# Release of particles from a broad range of adhesion barriers

**Conventions.** At time $t=0$ an air flow starts over a wall that holds $N_0$ particles. A particle with adhesion barrier $Q$ leaves with the constant probability per unit time

$$k(Q)=f\,e^{-Q/E},$$

where $f$ is an attempt rate and $E$ the fluctuation energy that the flow supplies. Particles leave independently and do not return. The density $g(Q)$ of barriers is normalised, $\int g\,dQ=1$, and vanishes outside $Q_1\le Q\le Q_2$ with $Q_1\ge 0$; the case $Q_2\to\infty$ is allowed. $N(t)$ is the expected number still on the wall, $R(t)=-dN/dt$ is the release rate, $\ln$ is the natural logarithm and $\gamma$ is Euler's constant.

## Problem 1: From one particle to the population

Find $N(t)$ and $R(t)$ as integrals over the barriers.

### Solution 1

The probability $p$ that a particle with barrier $Q$ is still on the wall obeys $dp/dt=-k(Q)\,p$ with $p(0)=1$. Hence $p=e^{-k(Q)t}$. Of the $N_0$ particles, $N_0\,g(Q)\,dQ$ have barriers in $dQ$, so

$$N(t)=N_0\int_{Q_1}^{Q_2} g(Q)\,e^{-k(Q)t}\,dQ .$$

The time derivative of the exponential is bounded in magnitude by $f$, and $g$ is integrable. The derivative may therefore be taken under the integral:

$$R(t)=N_0\int_{Q_1}^{Q_2} g(Q)\,k(Q)\,e^{-k(Q)t}\,dQ .$$

## Problem 2: The moving front

For $ft>1$, define $Q^*(t)=E\ln(ft)$.

(a) Write the survival probability in terms of $Q-Q^*$ and evaluate it at $Q^*-2E$, $Q^*$ and $Q^*+3E$.

(b) Show that the particles leaving at time $t$ come most strongly from barriers near $Q^*$, if $g$ is flat.

(c) Estimate $R(t)$ by treating the front as a sharp step.

### Solution 2

**(a)** Since $ft=e^{Q^*/E}$,

$$k(Q)\,t=e^{-(Q-Q^*)/E},\qquad p=\exp\!\left[-e^{-(Q-Q^*)/E}\right].$$

The three survival probabilities are 6.18 × 10⁻⁴, 0.368 and 0.951. The change from mostly released to mostly held thus takes place within a few $E$ around $Q^*$.

**(b)** For flat $g$ the integrand of $R$ is proportional to $k e^{-kt}$. Its derivative with respect to $k$ is $(1-kt)e^{-kt}$, which is positive for $kt<1$ and negative for $kt>1$. The maximum is at $kt=1$, and by part (a) this means $Q=Q^*$.

**(c)** With a sharp step, all barriers below $Q^*$ are empty and all above it are occupied. In a time $dt$ the step advances by

$$dQ^*=E\,\frac{dt}{t}$$

and frees $N_0\,g(Q^*)\,dQ^*$ particles. The estimate is

$$R(t)\approx\frac{N_0E\,g(Q^*)}{t}.$$

The factor $1/t$ is the slowing of a front that moves with the logarithm of time. Problem 3 replaces the sharp step by the true one.

## Problem 3: The inverse-time law with an error bound

Let $Q^*$ lie between $Q_1$ and $Q_2$, and let the slope of $g$ between these limits be at most $M$ in magnitude.

(a) Transform $R(t)$ with the variable $u=k(Q)t$.

(b) Bound the error of the estimate in Problem 2(c), and state when it is small.

### Solution 3

**(a)** From $u=ft\,e^{-Q/E}$ follow $Q=Q^*-E\ln u$ and $dQ=-E\,du/u$. The limits become $u_1=ft\,e^{-Q_1/E}$ and $u_2=ft\,e^{-Q_2/E}$, with $u_2<u_1$. The factor $k=u/t$ cancels the $u$ in the denominator, and reversing the limits removes the minus sign:

$$R(t)=\frac{N_0E}{t}\int_{u_2}^{u_1} g(Q^*-E\ln u)\,e^{-u}\,du .$$

No approximation has been made.

**(b)** Write $g(Q^*-E\ln u)=g(Q^*)+\Delta(u)$. The slope bound gives $|\Delta|\le ME\,|\ln u|$. The first term integrates to $g(Q^*)\,(e^{-u_2}-e^{-u_1})$. Therefore

$$\left|\frac{R\,t}{N_0E}-g(Q^*)\right|\le C\,ME+g(Q^*)\left(1-e^{-u_2}+e^{-u_1}\right),$$

$$C=\int_0^\infty|\ln u|\,e^{-u}\,du .$$

To evaluate $C$, use $\int_0^\infty \ln u\,e^{-u}du=-\gamma$. Integration by parts gives $\int_1^\infty\ln u\,e^{-u}du=\int_1^\infty e^{-u}du/u$. Since $|\ln u|=-\ln u$ below $u=1$,

$$C=\gamma+2\int_1^\infty\frac{e^{-u}}{u}\,du ,$$

which is 1.02. Dividing the bound by $g(Q^*)$ shows that

$$\boxed{R(t)\simeq\frac{N_0E\,g\big(E\ln(ft)\big)}{t}}$$

holds when $ME\ll g(Q^*)$ and $u_2\ll1\ll u_1$. The first condition says that $g$ changes little over $E$ compared with its value at the front. The second says that the front is several $E$ away from both ends of the distribution. For $Q_1=0$ and $Q_2\to\infty$ one has $u_1=ft$ and $u_2=0$, so the second condition becomes $ft\gg1$.

## Problem 4: A sloping density

(a) For $u_2\to0$ and $u_1\to\infty$, find the correction to the law of first order in $E$.

(b) Test the law on $g(Q)=e^{-Q/w}/w$ for $Q\ge0$, using $s=E/w$.

### Solution 4

**(a)** Expand $g(Q^*-E\ln u)=g(Q^*)-E\,g'(Q^*)\ln u+\dots$ and integrate with the weight $e^{-u}$. The mean of $-\ln u$ is $\gamma$, so

$$R(t)\approx\frac{N_0E}{t}\left[g(Q^*)+\gamma E\,g'(Q^*)\right],$$

with terms of second order in $E$ dropped. A density that falls with $Q$ lowers the rate at this order.

**(b)** Here $g(Q^*-E\ln u)=(ft)^{-s}u^{s}/w$. The transformed integral gives

$$R(t)=\frac{N_0\,s}{t}\,(ft)^{-s}\int_0^{ft}u^{s}e^{-u}\,du .$$

The boxed law gives the same prefactor without the integral. The ratio of the full rate to the law is therefore

$$\int_0^{ft}u^{s}e^{-u}\,du\;\longrightarrow\;\Gamma(1+s)\qquad(ft\to\infty).$$

For small $s$, $\Gamma(1+s)=1-\gamma s+\dots$. This agrees with part (a), because $E\,g'/g=-s$. For $s=2$ the ratio tends to $\Gamma(3)=2$: waiting longer does not repair the law at this $s$.

At fixed $s$ the late-time rate falls as $t^{-(1+s)}$. The power becomes $-1$ in the limit $s\to0$.

## Problem 5: Barriers from contact radii

Each silicon particle touches a flat duct wall through one rounded asperity of radius $r$. The contact gap is $z_0\ll r$, and the attraction is the non-retarded van der Waals force $Ar/(6z^2)$ at gap $z$, with Hamaker constant $A$. The logarithm of $r$ is uniformly distributed between $\ln r_1$ and $\ln r_2$.

(a) Find $Q(r)$ and $g(Q)$.

(b) Find the release rate and bound its relative error.

(c) Find the number released between $t_a$ and $t_b$.

### Solution 5

**(a)** Take the barrier as the work of separation. The force law, valid for $z\ll r$, may be used up to $z\to\infty$ at leading order in $z_0/r$, which gives

$$Q=\int_{z_0}^{\infty}\frac{Ar}{6z^2}\,dz=\frac{Ar}{6z_0}.$$

Since $Q\propto r$, $\ln Q$ is also uniformly distributed, over an interval of length $\ln(r_2/r_1)$. Hence

$$g(Q)=\frac{1}{Q\,\ln(r_2/r_1)},\qquad Q_1\le Q\le Q_2,\qquad Q_i=\frac{Ar_i}{6z_0}.$$

**(b)** Put $\Lambda=\ln(ft)$, so that $Q^*=E\Lambda$. The inverse-time law becomes

$$R(t)\simeq\frac{N_0}{t\,\Lambda\,\ln(r_2/r_1)} .$$

The energy $E$ and the constant $A$ cancel from the rate. They still decide whether $Q^*$ lies inside the distribution.

For the error, use $g(Q)/g(Q^*)=Q^*/Q$ and $Q^*-Q=E\ln u$:

$$\left|\frac{g(Q)}{g(Q^*)}-1\right|=\frac{E\,|\ln u|}{Q}.$$

- For $Q\ge Q^*/2$ this is at most $2|\ln u|/\Lambda$, which contributes at most $2C/\Lambda$ after integration.
- For $Q<Q^*/2$ one has $u>\sqrt{ft}$, and the difference is at most $Q^*/Q_1$. The contribution is at most $(Q^*/Q_1)\,e^{-\sqrt{ft}}$.

Adding the end terms from Problem 3, the relative error is at most

$$\delta=\frac{2C}{\Lambda}+\frac{Q^*}{Q_1}e^{-\sqrt{ft}}+1-e^{-u_2}+e^{-u_1}.$$

The first-order correction of Problem 4 is sharper. With $E\,g'/g=-1/\Lambda$ at the front, it multiplies the rate by $1-\gamma/\Lambda$.

**(c)** Because $d\Lambda=dt/t$, integration of the rate gives

$$\Delta N\simeq\frac{N_0}{\ln(r_2/r_1)}\,\ln\frac{\ln(ft_b)}{\ln(ft_a)} .$$

## Problem 6: Silicon particles on a cleanroom duct wall

A duct of length 10 m, wetted perimeter 2 m and cross-section 0.25 m² carries turbulent air at 1.25 m³/s. Its wall holds 10 silicon particles per cm² when the flow starts. The model of Problem 5 has these assumed parameters:

- attempt rate $f$: 10⁴ s⁻¹
- fluctuation energy $E$: 1 eV
- Hamaker constant $A$: 1.2 eV
- contact gap $z_0$: 0.4 nm
- asperity radii: $r_1$ = 5 nm and $r_2$ = 100 nm

(a) Check that the front lies inside the barrier distribution at ages of 60 s, 3600 s and 86400 s.

(b) Compare the inverse-time law with the full integral at these ages.

(c) Find the particle concentration added to the air at 3600 s, and the number released from then until 86400 s.

### Solution 6

**(a)** The wall area is length times perimeter, so $N_0$ is 2.00 × 10⁶. The barriers run from 2.50 eV to 50 eV. At the earliest age $u_1$ is 4.93 × 10⁴, and at the latest age $u_2$ is 1.67 × 10⁻¹³. Since both $u_1$ and $u_2$ grow with time, $u_2\ll1\ll u_1$ holds at all three ages.

**(b)** With $x=Q/E$, the full rate from Problem 1 is

$$R(t)=\frac{N_0}{t\ln(r_2/r_1)}\int_{Q_1/E}^{Q_2/E}\frac{1}{x}\,e^{\Lambda-x}\exp\!\left(-e^{\Lambda-x}\right)dx .$$

The law replaces this integral by $1/\Lambda$. The results are:

| Age (s) | $Q^*$ (eV) | Law (s⁻¹) | Full integral (s⁻¹) | Law too high by (% of law) |
|---|---|---|---|---|
| 60 | 13.3 | 836 | 808 | 3.4 |
| 3600 | 17.4 | 10.7 | 10.4 | 2.7 |
| 86400 | 20.6 | 0.376 | 0.367 | 2.4 |

At 60 s the bound $\delta$ is 15 %, and the difference in the table lies below it. At 3600 s the first-order estimate $\gamma/\Lambda$ of the difference is 3.3 %.

The excess of the law over the full integral is compared with its first-order estimate $\gamma/\Lambda$ as the age varies, both in per cent of the law. The attempt rate is held at 10⁴ s⁻¹, the fluctuation energy at 1 eV, and the barriers run from 2.50 eV to 50 eV. Both curves fall slowly with age, and the estimate stays above the full difference while the gap between them narrows.

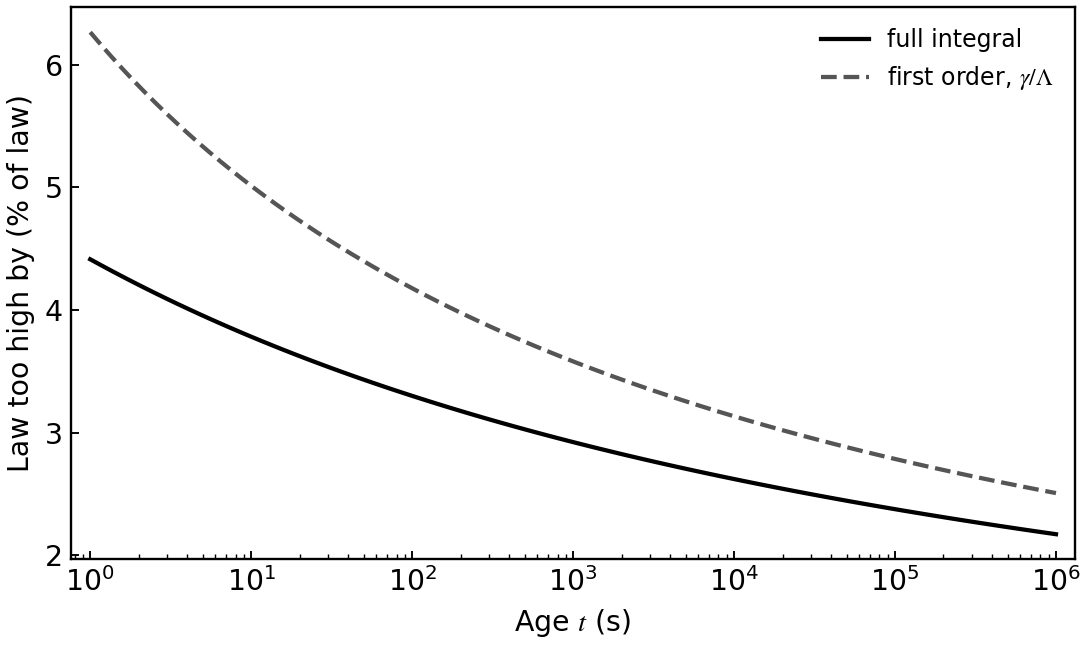

**(c)** Let the incoming air be free of particles and let none redeposit. The air crosses the duct in 2 s. By the law, $d\ln R/d\ln t=-(1+1/\Lambda)$, so at 3600 s the rate changes during one crossing by a fraction of about 5.9 × 10⁻⁴. Treating $R$ as constant during the crossing, the added concentration averaged over the outlet flow is

$$c=\frac{R(t)}{\dot V},$$

where $\dot V$ is the volume flow. This gives 8.53 particles per m³.

Between 3600 s and 86400 s the formula of Problem 5(c) gives 1.12 × 10⁵ released particles, or 5.60 % of the initial load. Direct integration of the survival probabilities gives 1.09 × 10⁵.

These values belong to the model with the assumed parameters. Within it, the release rate follows $1/[t\ln(ft)]$: an inverse-time law with a slow logarithmic decrease, set by the falling density of barriers.